# Reciprocal retention times of a DRAM cell with bistable defects

## The cell and the claim

I model a proton-irradiated DRAM cell as a storage node that loses charge through a background path and through two displacement defects. Each defect switches between two configurations, labelled $s_i=0$ for the weaker leakage and $s_i=1$ for the stronger. A trial starts when the cell is written and ends when it has lost the critical charge $Q_c$, which I take to be the same in every trial. The duration of the trial is the retention time. The defects may change configuration between trials, but I hold them fixed during each one.

I count a current as positive when it removes stored charge. The background carries a constant current $I_b>0$, and defect $i$ carries a constant current $j_i(s_i)\ge 0$. By *independent* I mean that a defect's current depends on its own configuration and on no other, and that the background depends on none. I define

$$I_0=I_b+\sum_i j_i(0),\qquad \Delta_i=j_i(1)-j_i(0)>0 .$$

Writing $t_{s_1s_2}$ for the retention time, I want to show that

$$\frac1{t_{00}}+\frac1{t_{11}}=\frac1{t_{10}}+\frac1{t_{01}}, \tag{1}$$

and that $k$ such defects give at most $2^k$ retention levels, fixed by $k+1$ rates. For general $k$, I write $s=(s_1,\dots,s_k)$ for the configuration of the cell, $0$ for the one with every defect in state 0, and $e_i$ for the one with defect $i$ alone in state 1.

## Route 1: charge balance and linear algebra

Here I treat charge as continuous. The node has constant capacitance $C$, is written to $V_0$ and fails at $V_c<V_0$, so $Q_c=C(V_0-V_c)$. The leakage paths are in parallel, and charge conservation gives

$$C\frac{dV}{dt}=-I_s,\qquad I_s=I_0+\sum_i s_i\Delta_i .$$

Separating the variables, I find

$$t_s=\int_{V_c}^{V_0}\frac{C\,dV}{I_s}=\frac{Q_c}{I_s}. \tag{2}$$

The reciprocal time is therefore an affine function of the labels:

$$\frac1{t_s}=r_0+\sum_i s_i a_i,\qquad r_0=\frac{I_0}{Q_c},\qquad a_i=\frac{\Delta_i}{Q_c}. \tag{3}$$

For two defects the four reciprocals are $r_0$, $r_0+a_1$, $r_0+a_2$ and $r_0+a_1+a_2$. The first and last add to $2r_0+a_1+a_2$, and so do the middle two. This proves (1). Since both $a_i$ are positive, $t_{00}$ is the longest time and $t_{11}$ the shortest. I can thus apply the rule to four unlabelled levels by pairing the two extremes.

For $k$ defects I collect the $2^k$ reciprocals in a column $\mathbf r$ and write (3) as

$$\mathbf r=A\,(r_0,a_1,\dots,a_k)^{\mathsf T},$$

where the row of $A$ belonging to $s$ is $(1,s_1,\dots,s_k)$. The rows for $0,e_1,\dots,e_k$ form a triangular matrix with unit diagonal, so $A$ has rank $k+1$. The $k+1$ rates determine every level, and the labelled levels determine the rates. By the rank–nullity theorem, $2^k-k-1$ independent linear relations hold among the reciprocals for all values of the rates. For $k=2$ there is one, namely (1).

Two configurations $s$ and $s'$ share a level precisely when $\sum_i(s_i-s_i')\Delta_i=0$, so $2^k$ is an upper bound on the number of distinct levels. The choice $\Delta_i=2^{i-1}\Delta$ attains it, because binary expansions are unique. Equal increments give $k+1$ levels.

For a model cell I assume $C$ = 20 fF, $V_0$ = 1.0 V and $V_c$ = 0.6 V, which give $Q_c$ = 8 fC. I also assume $I_0$ = 2 fA, $\Delta_1$ = 6 fA and $\Delta_2$ = 12 fA. Equation (2) then gives these levels for the model:

| $s_1s_2$ | $I_s$ (fA) | $t_s$ (s) | $1/t_s$ (s⁻¹) |
|---|---|---|---|
| 00 | 2 | 4 | 0.250 |
| 10 | 8 | 1 | 1 |
| 01 | 14 | 0.571 | 1.75 |
| 11 | 20 | 0.400 | 2.50 |

Both sides of (1) equal 2.75 s⁻¹. The times themselves obey no such equality. Using $I_{10}I_{01}-I_{00}I_{11}=\Delta_1\Delta_2$, I get

$$t_{00}+t_{11}-t_{10}-t_{01}=\frac{Q_c\,\Delta_1\Delta_2\,(2I_0+\Delta_1+\Delta_2)}{I_{00}I_{10}I_{01}I_{11}}>0,$$

which is 2.83 s for the model cell.

The gap between $1/t_{11}$ and $1/t_{01}$ stays equal to the gap between $1/t_{10}$ and $1/t_{00}$, which is the sum rule (1). I plot the four reciprocal times against $\Delta_2$ at fixed $I_0$ = 2 fA, $\Delta_1$ = 6 fA and $Q_c$ = 8 fC, so that both gaps are $a_1$ = 0.750 s⁻¹. The levels 10 and 01 cross at $\Delta_2=\Delta_1$, where only three distinct levels remain.

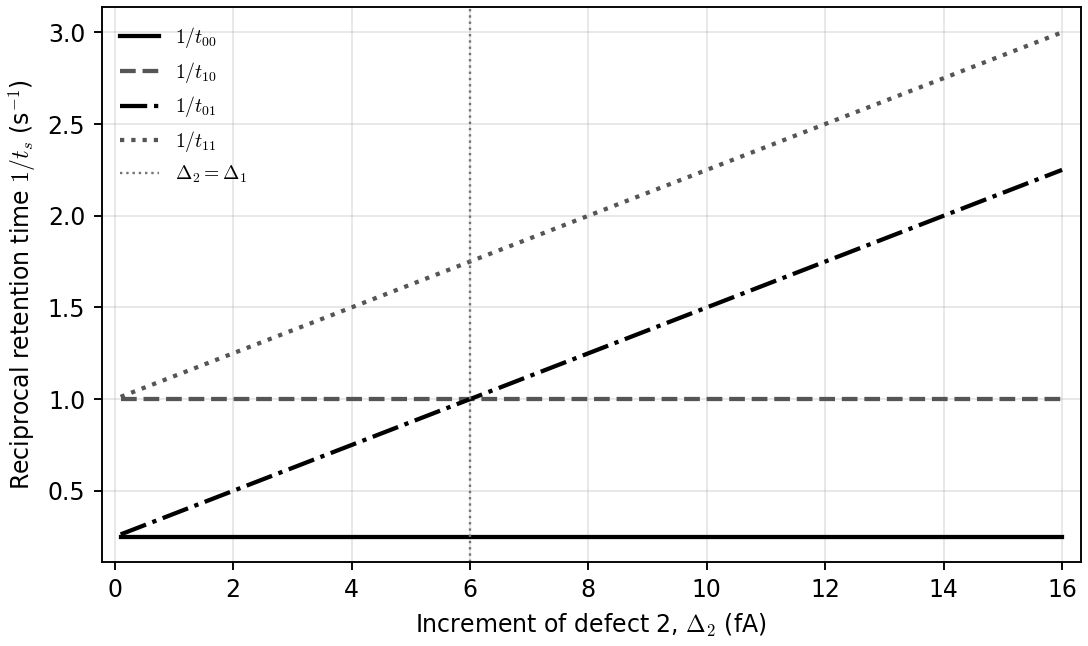

## Route 2: counting carriers with generating functions

Now I start again with discrete charge and use no circuit equation. Each leakage event removes one elementary charge $q$, and the cell fails at event number $N=\lceil Q_c/q\rceil$. The retention time is then a random first-passage time, whose mean in configuration $s$ I call $T_s$.

I take each source to be a Poisson process with constant rate: $\nu_b>0$ for the background and $\nu_{i,s_i}$ for defect $i$. At fixed $s$ the sources are statistically independent. For one source of rate $\nu$, the probability $p_n(t)$ of $n$ events by time $t$ obeys

$$\frac{dp_n}{dt}=\nu\,(p_{n-1}-p_n),\qquad p_n(0)=\delta_{n0},\qquad p_{-1}=0 .$$

I multiply by $z^n$, with $0\le z<1$, and sum over $n$. The generating function $\phi=\sum_n p_nz^n$ satisfies $\partial_t\phi=-\nu(1-z)\phi$ with $\phi=1$ at $t=0$, so

$$\phi(z,t)=e^{-\nu t(1-z)} .$$

The generating function of a sum of independent counts is the product of their generating functions. For the total count it is

$$G_s(z,t)=\phi_b\prod_i\phi_{i,s_i}. \tag{4}$$

With two defects, $G_{00}G_{11}$ and $G_{10}G_{01}$ contain the same factors: $\phi_b$ twice, and each of $\phi_{1,0}$, $\phi_{1,1}$, $\phi_{2,0}$, $\phi_{2,1}$ once. Hence

$$G_{00}\,G_{11}=G_{10}\,G_{01}. \tag{5}$$

It remains to express $G_s$ through $T_s$. As a product of exponentials of the same form, it equals $e^{-\lambda_st(1-z)}$ for some $\lambda_s>0$. Let $P_n(t)$ be its coefficient of $z^n$, the probability of $n$ events in total. The cell survives to time $t$ when fewer than $N$ events have occurred, and the mean of a positive random time is the integral of its survival probability:

$$T_s=\sum_{n=0}^{N-1}\int_0^\infty P_n(t)\,dt .$$

All terms of the power series are nonnegative, so I may integrate it term by term:

$$\sum_{n=0}^\infty z^n\int_0^\infty P_n\,dt=\int_0^\infty G_s\,dt=\frac1{\lambda_s(1-z)}=\frac1{\lambda_s}\sum_{n=0}^\infty z^n .$$

Each $P_n$ thus integrates to $1/\lambda_s$, which gives $T_s=N/\lambda_s$ and

$$\ln G_s=-\frac{Nt(1-z)}{T_s}. \tag{6}$$

I take the logarithm of (5), insert (6) and cancel the common factor $-Nt(1-z)$:

$$\frac1{T_{00}}+\frac1{T_{11}}=\frac1{T_{10}}+\frac1{T_{01}} .$$

This is the sum rule for the mean retention times, valid for every $N\ge1$.

For $k$ defects, switching defect $i$ from 0 to 1 multiplies (4) by $\phi_{i,1}/\phi_{i,0}=G_{e_i}/G_0$, whatever the other defects do. Therefore $G_s=G_0\prod_i(G_{e_i}/G_0)^{s_i}$, and (6) turns this into

$$\frac1{T_s}=\frac1{T_0}+\sum_i s_i\left(\frac1{T_{e_i}}-\frac1{T_0}\right).$$

The $k+1$ rates $1/T_0,1/T_{e_1},\dots,1/T_{e_k}$ fix the means of all $2^k$ configurations, so there are at most $2^k$ mean levels. None of these rates is redundant: changing $\nu_{i,1}$ moves $1/T_{e_i}$ and leaves the other $k$ unchanged, while changing $\nu_b$ moves $1/T_0$.

To compare the routes, I identify each current with $q$ times the corresponding event rate. Then $q\lambda_s=I_s$ and

$$T_s=\frac{Nq}{Q_c}\,t_s .$$

The prefactor is common to all configurations and exceeds 1 by less than $q/Q_c$. For the model cell $N$ = 49933, and the excess is 1.9 × 10⁻⁵.

## What each route assumes

### Premises of both routes

To see what each premise does, I define the residual

$$D=\frac1{t_{00}}+\frac1{t_{11}}-\frac1{t_{10}}-\frac1{t_{01}}$$

and change one premise at a time in the charge balance.

**Additive leakage.** If configuration 11 carries an extra current $J$, equation (2) gives $D=J/Q_c$. With the other premises in force, the residual measures the interaction between the two leakage paths.

**A common critical charge.** If configuration 11 has the critical charge $Q_c(1+\epsilon)$, then $D=-\epsilon I_{11}/[(1+\epsilon)Q_c]$. A nonzero residual can therefore arise with strictly additive currents.

**A fixed configuration during each trial.** Suppose the cell goes from 00 to 10 at a time $\tau<t_{00}$. The balance $I_0\tau+(I_0+\Delta_1)(t-\tau)=Q_c$ gives

$$t=\frac{Q_c+\Delta_1\tau}{I_0+\Delta_1}.$$

As $\tau$ runs from 0 to $t_{00}$, this time fills the interval from $t_{10}$ to $t_{00}$. The bound of $2^k$ levels thus refers to trials without a switch.

Neither derivation uses the probabilities with which the configurations occur. The sum rule consequently holds even if the switching of the two defects between trials is correlated.

### Route 1

This route assumes continuous charge and deterministic currents, and its result applies to each trial. I took the currents to be constant, but I can weaken that premise. If every path shares one positive voltage factor $f(V)$, the total current is $I_sf(V)$ and

$$t_s=\frac1{I_s}\int_{V_c}^{V_0}\frac{C\,dV}{f(V)} .$$

The integral replaces $Q_c$ in (3), and (1) follows as before.

Additivity with different voltage dependences is not sufficient. For a counterexample I keep $I_0$ constant and make the increments ohmic, $g_iV$. With $g=s_1g_1+s_2g_2>0$, the discharge takes

$$t_s=\frac Cg\ln\frac{I_0+gV_0}{I_0+gV_c},$$

while $t_{00}$ is unchanged. I choose $g_i=2\Delta_i/(V_0+V_c)$, so that the increments match those of the model cell at the middle of the voltage swing. The residual is then $D$ = −0.00382 s⁻¹, and (1) fails.

### Route 2

This route assumes statistically independent Poisson sources with constant rates and a fixed integer threshold. It needs neither a capacitance nor a large $N$, and its result concerns averages over trials at fixed configuration. Differentiating the survival probability $\sum_{n<N}P_n(t)$ and reversing the sign gives the density of the retention time,

$$w_s(t)=\frac{\lambda_s^N\,t^{N-1}e^{-\lambda_st}}{(N-1)!}.$$

Its variance is $N/\lambda_s^2$, so each level has a relative standard deviation $1/\sqrt N$, which is 0.448 % for the model cell. For $N\ge2$ the same density gives

$$\left\langle\frac1t\right\rangle_s=\frac{\lambda_s}{N-1}=\frac{N}{N-1}\,\frac1{T_s}.$$

The factor $N/(N-1)$ is the same in all four configurations, so the sum rule holds for the means of the reciprocal times as well as for the reciprocals of the mean times.